\section*{Premises and conventions}

A homogeneous electron system has a static dielectric function $\epsilon(q,0)$ that is either larger than 1 or negative, with a divergence where its inverse passes through zero. Its static structure factor vanishes as $q^2$ at long wavelength, with a coefficient fixed by the electron mass, the plasma frequency and the temperature. Both results follow from one non-negative spectral function. At each pause, write down your prediction before reading on.

\textbf{P1. Hamiltonian.} There are $N$ electrons of mass $m$ in a periodic box of volume $V$, with density $n=N/V>0$ and a rigid uniform neutralising background. A host of constant relative permittivity $\epsilon_b$ reduces the Coulomb interaction to $v_q=e^2/(\epsilon_b\epsilon_0q^2)>0$. With $\rho_{\mathbf q}=\sum_j e^{-i\mathbf q\cdot\mathbf r_j}$,
\begin{equation}
H=\sum_j\frac{\mathbf p_j^2}{2m}+\frac{1}{2V}\sum_{\mathbf q\neq0}v_q\left(\rho_{\mathbf q}\rho_{\mathbf q}^\dagger-N\right).
\label{H}
\end{equation}

\textbf{P2. State.} The system is in canonical equilibrium at temperature $T>0$, with $\beta=1/(k_BT)$. An eigenstate $|a\rangle$ of energy $E_a$ has probability $p_a=e^{-\beta E_a}/Z$. The equilibrium state is invariant under translation, rotation and inversion.

\textbf{P3. Large volume.} The limit $V\to\infty$ is taken at fixed $q\neq0$, before $q\to0$. The frequency integrals below converge to those of the limiting spectral function. Transitions of zero energy contribute nothing to the structure factor in this limit.

\textbf{P4. Long wavelength.} As $q\to0$, screening is perfect, $1/\epsilon(q,0)\to0$, and one plasmon exhausts the spectrum in the sense stated in Step 6. This premise enters the structure factor, not the sign rule.

\section*{Step 1. The response to an external potential}

Let a weak external potential give each electron the energy $\phi\,e^{i\mathbf q\cdot\mathbf r-i\omega t+\eta t}$ plus its complex conjugate, with $\eta\to0^+$. The perturbation is
\begin{equation}
H'(t)=\phi\,e^{-i\omega t+\eta t}\rho_{\mathbf q}^\dagger+\mathrm{h.c.}
\end{equation}
To first order, the density matrix $D_0+\delta D$ obeys $i\hbar\,\partial_t\delta D=[H,\delta D]+[H',D_0]$. Integration in the interaction picture and cyclic permutation under the trace give, for any operator $A$,
\begin{equation}
\delta\langle A\rangle(t)=-\frac{i}{\hbar}\int_{-\infty}^{t}dt'\,\langle[A(t),H'(t')]\rangle .
\label{kubo}
\end{equation}
Choose $A=\rho_{\mathbf q}$. The part of $H'$ containing $\rho_{\mathbf q}$ drops out, because a product of two operators $\rho_{\mathbf q}$ changes the total momentum by $-2\hbar\mathbf q$ and has zero average. The density amplitude is $n_1=\delta\langle\rho_{\mathbf q}\rangle/V$, so the response function $\chi=n_1/\phi$ is
\begin{equation}
\chi(q,\omega)=-\frac{i}{\hbar V}\int_0^\infty d\tau\,e^{i\omega\tau-\eta\tau}\langle[\rho_{\mathbf q}(\tau),\rho_{\mathbf q}^\dagger(0)]\rangle .
\label{chi}
\end{equation}

\textbf{Pause and predict.} The induced density creates a potential of its own. Which ratio defines $1/\epsilon$, and how does $\chi$ enter it?

The induced electrons add the Hartree energy $v_qn_1$ to the external energy $\phi$. Here $\phi$ already includes the screening by the host, so $\epsilon$ describes screening by the electrons relative to the host:
\begin{equation}
\frac{1}{\epsilon(q,\omega)}=\frac{\phi+v_qn_1}{\phi}=1+v_q\chi(q,\omega).
\label{eps}
\end{equation}
The external potential is the cause and the density is the effect. Causality in (\ref{chi}) therefore belongs to $1/\epsilon$.

\section*{Step 2. A spectral function with a definite sign}

Write $R_{ab}=\langle a|\rho_{\mathbf q}|b\rangle$ and $\omega_{ba}=(E_b-E_a)/\hbar$. Insert a complete set of eigenstates into both terms of the commutator, and exchange the labels $a$ and $b$ in the second:
\begin{equation}
\langle[\rho_{\mathbf q}(\tau),\rho_{\mathbf q}^\dagger(0)]\rangle=\sum_{ab}(p_a-p_b)|R_{ab}|^2e^{-i\omega_{ba}\tau}.
\end{equation}
The time integral is elementary:
\begin{equation}
-i\int_0^\infty d\tau\,e^{i(\omega-\omega_{ba})\tau-\eta\tau}=\frac{1}{\omega-\omega_{ba}+i\eta}.
\end{equation}
Therefore
\begin{equation}
\chi(q,\omega)=\frac{1}{\hbar V}\sum_{ab}\frac{(p_a-p_b)|R_{ab}|^2}{\omega-\omega_{ba}+i\eta}.
\label{lehmann}
\end{equation}
Define the loss function $L=-\mathrm{Im}(1/\epsilon)=-v_q\,\mathrm{Im}\,\chi$. The imaginary part of $1/(x+i\eta)$ tends to $-\pi\delta(x)$, so
\begin{equation}
L(q,\omega)=\frac{\pi v_q}{\hbar V}\sum_{ab}(p_a-p_b)|R_{ab}|^2\,\delta(\omega-\omega_{ba}).
\label{loss}
\end{equation}

\textbf{Pause and predict.} What is the sign of $L$ at positive frequency, and what is its parity?

For $\omega>0$ the delta function selects $E_b>E_a$. The Boltzmann weights then satisfy $p_a>p_b$, and $L\geq0$. For the parity, inversion replaces $\rho_{\mathbf q}$ by $\rho_{-\mathbf q}=\rho_{\mathbf q}^\dagger$ without changing $L$. This replaces $|R_{ab}|^2$ by $|R_{ba}|^2$. Exchanging the labels restores $|R_{ab}|^2$ and reverses both $p_a-p_b$ and $\omega_{ba}$, so
\begin{equation}
L(q,-\omega)=-L(q,\omega),\qquad L(q,\omega)\geq0\ \ (\omega>0).
\label{positive}
\end{equation}
Equations (\ref{eps}), (\ref{lehmann}) and (\ref{loss}) combine into a Kramers--Kronig representation, valid for $z$ in the upper half-plane:
\begin{equation}
\frac{1}{\epsilon(q,z)}=1+\frac1\pi\int_{-\infty}^{\infty}d\omega'\,\frac{L(q,\omega')}{z-\omega'} .
\label{kk}
\end{equation}

\section*{Step 3. The f-sum rule}

The first frequency moment of $L$ follows from a double commutator. The matrix element of $[\rho_{\mathbf q},H]$ between $a$ and $b$ is $R_{ab}(E_b-E_a)$, and hence
\begin{equation}
\langle[[\rho_{\mathbf q},H],\rho_{\mathbf q}^\dagger]\rangle=\sum_{ab}(p_a-p_b)|R_{ab}|^2\hbar\omega_{ba}.
\label{double}
\end{equation}

\textbf{Pause and predict.} Which part of $H$ survives in this commutator?

The interaction is built from density operators, which commute with $\rho_{\mathbf q}$. The kinetic energy remains. For one electron put $f=e^{-i\mathbf q\cdot\mathbf r}$. The rule $\mathbf pf=f(\mathbf p-\hbar\mathbf q)$ gives
\begin{equation}
\left[f,\frac{\mathbf p^2}{2m}\right]=\frac{f}{2m}\left(2\hbar\mathbf q\cdot\mathbf p-\hbar^2q^2\right).
\end{equation}
The second commutator uses $\mathbf pf^*=f^*(\mathbf p+\hbar\mathbf q)$ and $ff^*=1$:
\begin{equation}
\left[\left[f,\frac{\mathbf p^2}{2m}\right],f^*\right]=\frac{2\hbar\mathbf q\cdot(\mathbf p+\hbar\mathbf q)-2\hbar\mathbf q\cdot\mathbf p}{2m}=\frac{\hbar^2q^2}{m}.
\end{equation}
Terms that mix different electrons vanish, so the left side of (\ref{double}) is $N\hbar^2q^2/m$. Multiply (\ref{loss}) by $\omega$, integrate over all frequencies, and use that $\omega L$ is even:
\begin{equation}
\frac2\pi\int_0^\infty d\omega\,\omega L(q,\omega)=\frac{nv_qq^2}{m}=\omega_p^2,\qquad \omega_p^2=\frac{ne^2}{\epsilon_b\epsilon_0m}.
\label{fsum}
\end{equation}
The factor $q^2$ cancels the $1/q^2$ of the three-dimensional Coulomb interaction, which makes the right side independent of $q$.

\section*{Step 4. The forbidden interval}

Let $z\to0$ in (\ref{kk}). In the finite box, terms with $\omega_{ba}=0$ carry $p_a-p_b=0$ and are absent; P3 carries the integral to large volume. Since $L/\omega$ is even,
\begin{equation}
\frac{1}{\epsilon(q,0)}=1+v_q\chi(q,0)=1-\frac2\pi\int_0^\infty d\omega\,\frac{L(q,\omega)}{\omega}.
\label{static}
\end{equation}

\textbf{Pause and predict.} The integrand is non-negative. Can the integral be zero?

It cannot. A vanishing integral would require $L$ to have no weight at positive frequency, whereas (\ref{fsum}) demands the weight $\omega_p^2>0$. The inequality is therefore strict:
\begin{equation}
\frac{1}{\epsilon(q,0)}<1 .
\label{bound}
\end{equation}
Now invert it by cases. If $0<1/\epsilon<1$, then $\epsilon>1$. If $1/\epsilon<0$, then $\epsilon<0$. If $1/\epsilon=0$, then $\epsilon$ diverges. For finite $\epsilon$ this means
\begin{equation}
\epsilon(q,0)>1\quad\mathrm{or}\quad\epsilon(q,0)<0 .
\label{sign}
\end{equation}
The closed interval from 0 to 1 is forbidden at every $q\neq0$ under P1--P3. A negative value means that the induced potential overcompensates the external one: the total potential has the opposite sign to $\phi$. It leaves $\chi(q,0)$ negative, as (\ref{static}) requires.

\section*{Step 5. What a negative value does to causality}

Consider a trial spectrum with one mode at $\Omega>0$, namely $L=(\pi/2)(\omega_p^2/\Omega)\,\delta(\omega-\Omega)$ for $\omega>0$, continued as an odd function. It is non-negative and satisfies (\ref{fsum}). Insertion in (\ref{kk}) gives
\begin{equation}
\frac{1}{\epsilon(z)}=1+\frac{\omega_p^2}{z^2-\Omega^2},\qquad
\epsilon(0)=\frac{\Omega^2}{\Omega^2-\omega_p^2}.
\label{onemode}
\end{equation}

\textbf{Pause and predict.} Which position of the mode makes $\epsilon(0)$ negative, and where are the poles of $\epsilon(z)$ then?

The static value is negative for $\Omega<\omega_p$ and larger than 1 for $\Omega>\omega_p$. Positivity and the f-sum rule thus admit both branches of (\ref{sign}). The poles of $\epsilon(z)$ are the zeros of $1/\epsilon(z)$, at $z^2=\Omega^2-\omega_p^2$. For $\Omega<\omega_p$ one of them is
\begin{equation}
z=i\sqrt{\omega_p^2-\Omega^2},
\label{pole}
\end{equation}
which lies in the upper half-plane. The function $\epsilon$ then fails to be analytic there, while $1/\epsilon$ remains analytic. This shows why the argument starts from $1/\epsilon$: a Kramers--Kronig relation imposed on $\epsilon$ itself would exclude the negative branch by assumption. The pole signals no growing density response to an external potential, since that response is governed by $\chi=(1/\epsilon-1)/v_q$.

\section*{Step 6. From loss to density fluctuations}

For $q\neq0$ translation invariance gives $\langle\rho_{\mathbf q}\rangle=0$. The static structure factor is
\begin{equation}
S(q)=\frac1N\langle\rho_{\mathbf q}\rho_{\mathbf q}^\dagger\rangle=\frac1N\sum_{ab}p_a|R_{ab}|^2 .
\label{sdef}
\end{equation}

\textbf{Pause and predict.} The loss function contains $p_a-p_b$, whereas $S(q)$ contains $p_a$. Which thermal factor connects them?

The Boltzmann weights satisfy $p_b=p_ae^{-\beta\hbar\omega_{ba}}$. For $\omega_{ba}\neq0$ this yields
\begin{equation}
p_a=\frac{p_a-p_b}{1-e^{-\beta\hbar\omega_{ba}}}.
\end{equation}
The zero-energy transitions drop out by P3. Comparison of (\ref{sdef}) with (\ref{loss}) then gives
\begin{equation}
S(q)=\frac{\hbar}{\pi nv_q}\int_{-\infty}^{\infty}d\omega\,\frac{L(q,\omega)}{1-e^{-\beta\hbar\omega}} .
\end{equation}
Split the thermal factor by means of
\begin{equation}
\frac{1}{1-e^{-x}}=\frac12+\frac12\coth\frac x2 .
\label{split}
\end{equation}
The constant multiplies the odd function $L$ and integrates to zero. The product of $L$ and the hyperbolic cotangent is even. With $nv_q=m\omega_p^2/q^2$ from (\ref{fsum}),
\begin{equation}
S(q)=\frac{\hbar q^2}{\pi m\omega_p^2}\int_0^\infty d\omega\,L(q,\omega)\coth\frac{\beta\hbar\omega}{2}.
\label{fdt}
\end{equation}

Now use P4. For $\omega>0$ write
\begin{equation}
L(q,\omega)=\frac\pi2A_q\,\delta(\omega-\Omega_q)+L_r(q,\omega),\qquad L_r\geq0,
\label{plasmon}
\end{equation}
and measure the remainder by
\begin{equation}
r_1=\frac{2}{\pi\omega_p^2}\int_0^\infty d\omega\,\omega L_r,\qquad
r_{-1}=\frac2\pi\int_0^\infty d\omega\,\frac{L_r}{\omega}.
\end{equation}
Exhaustion by the plasmon means $r_1\to0$ and $r_{-1}\to0$ as $q\to0$.

\textbf{Pause and predict.} The mode has an unknown strength $A_q$ and an unknown frequency $\Omega_q$. Which two equations fix them?

The f-sum rule (\ref{fsum}) and the static relation (\ref{static}) give
\begin{equation}
A_q\Omega_q=\omega_p^2(1-r_1),\qquad
\frac{A_q}{\Omega_q}=1-\frac{1}{\epsilon(q,0)}-r_{-1}.
\label{two}
\end{equation}
Perfect screening sends the second right-hand side to 1. Dividing the two equations gives $\Omega_q^2\to\omega_p^2$, and multiplying them gives $A_q^2\to\omega_p^2$. Both quantities are positive, so $\Omega_q\to\omega_p$ and $A_q\to\omega_p$.

The remainder must also vanish from the thermal integral. For $x>0$, $\coth x=1+2/(e^{2x}-1)\leq1+1/x$, because $e^{2x}-1\geq2x$. The Cauchy--Schwarz inequality bounds the integral of $L_r$ by the geometric mean of the integrals of $\omega L_r$ and $L_r/\omega$. Together,
\begin{equation}
\frac2\pi\int_0^\infty d\omega\,L_r\coth\frac{\beta\hbar\omega}{2}
\leq\omega_p\sqrt{r_1r_{-1}}+\frac{2r_{-1}}{\beta\hbar}\to0 .
\end{equation}
The plasmon term in (\ref{fdt}) is left, and the long-wavelength law is
\begin{equation}
\lim_{q\to0}\frac{S(q)}{q^2}=\frac{\hbar}{2m\omega_p}\coth\frac{\beta\hbar\omega_p}{2}.
\label{final}
\end{equation}

\textbf{Pause and predict.} What remains of this coefficient when $k_BT$ is far below or far above $\hbar\omega_p$?

As $\beta\hbar\omega_p\to\infty$ the hyperbolic cotangent tends to 1, and the coefficient tends to the zero-point value $\hbar/(2m\omega_p)$. As $\beta\hbar\omega_p\to0$ it behaves as $2/(\beta\hbar\omega_p)$, and the coefficient approaches
\begin{equation}
\frac{k_BT}{m\omega_p^2}=\frac{\epsilon_b\epsilon_0k_BT}{ne^2},
\label{classical}
\end{equation}
in which $\hbar$ and the mass have cancelled. This is the square of the Debye length.

\section*{Numerical illustration: a doped semiconductor model}

Take a bulk n-type semiconductor model at 300 K, with its dopant charge smeared into the uniform background. The assumed electron density is 0.001 nm$^{-3}$, the assumed effective mass is 0.1 free-electron masses, and the assumed host permittivity is $\epsilon_b=12$. Equation (\ref{fsum}) gives
\begin{equation}
\hbar\omega_p=33.9\ \mathrm{meV},\qquad k_BT=25.9\ \mathrm{meV}.
\end{equation}
The thermal factor is $\coth(\beta\hbar\omega_p/2)=1.74$. At $q=0.05$ nm$^{-1}$ the leading term of (\ref{final}) is
\begin{equation}
\frac{\hbar q^2}{2m\omega_p}\coth\frac{\beta\hbar\omega_p}{2}=0.0488.
\end{equation}
The zero-point expression alone would give 0.0281, and the classical expression (\ref{classical}) would give 0.0429. Both are smaller than the full leading term.

Temperature is varied in the plot of this leading term and its two limits, with $q=0.05$ nm$^{-1}$ and the density, effective mass and host permittivity held at the values above. The full curve starts on the zero-point value at low temperature and approaches the classical line from above on heating.

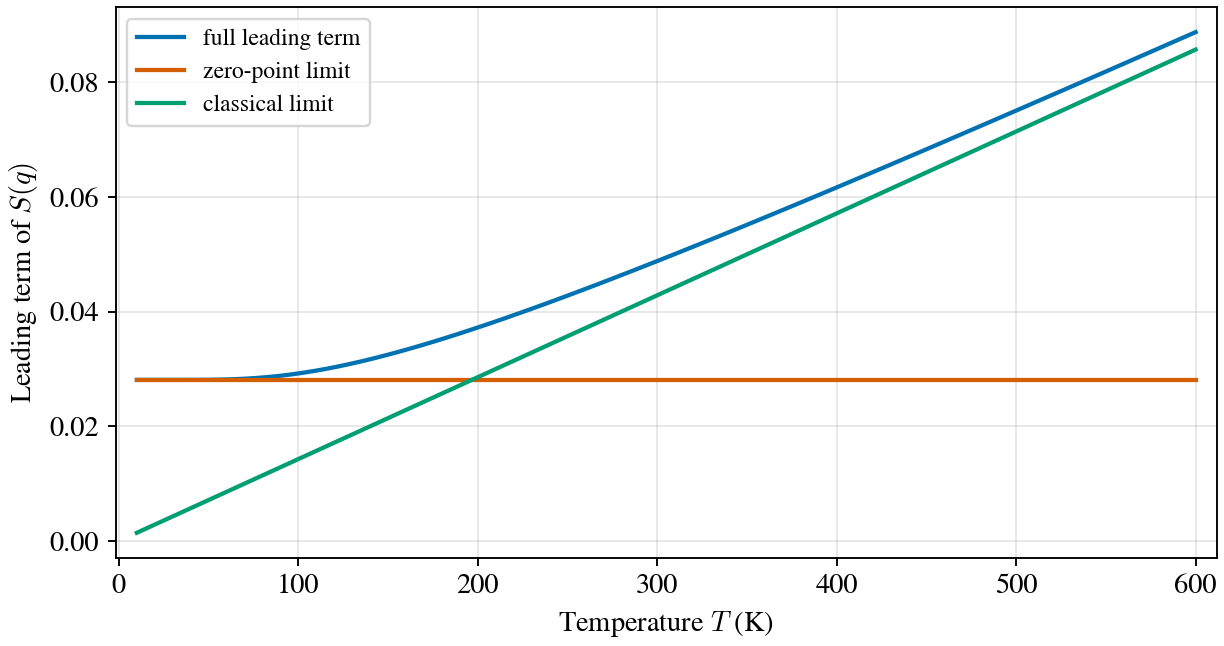

\textbf{Pause and predict.} At this same $q$, let the mode sit slightly below or slightly above $\omega_p$. Which quantity changes sign, and which changes smoothly?

Use the one-mode spectrum of Step 5 with two assumed ratios $\Omega/\omega_p$. Equation (\ref{onemode}) gives the static values, and (\ref{fdt}) gives
\begin{equation}
S=\frac{\hbar q^2}{2m\Omega}\coth\frac{\beta\hbar\Omega}{2}.
\label{trial}
\end{equation}

\begin{center}
\begin{tabular}{cccc}
\hline
assumed $\Omega/\omega_p$ & $1/\epsilon(q,0)$ & $\epsilon(q,0)$ & $S(q)$\\
\hline
$0.95$ & $-0.108$ & $-9.26$ & $0.0535$\\
$1.05$ & $0.0930$ & $10.8$ & $0.0448$\\
\hline
\end{tabular}
\end{center}

The inverse dielectric function passes through zero at $\Omega=\omega_p$, so $\epsilon(q,0)$ jumps from the negative branch to the branch above 1 without entering the forbidden interval. The structure factor stays positive and decreases through the value 0.0488 as the mode rises through $\omega_p$.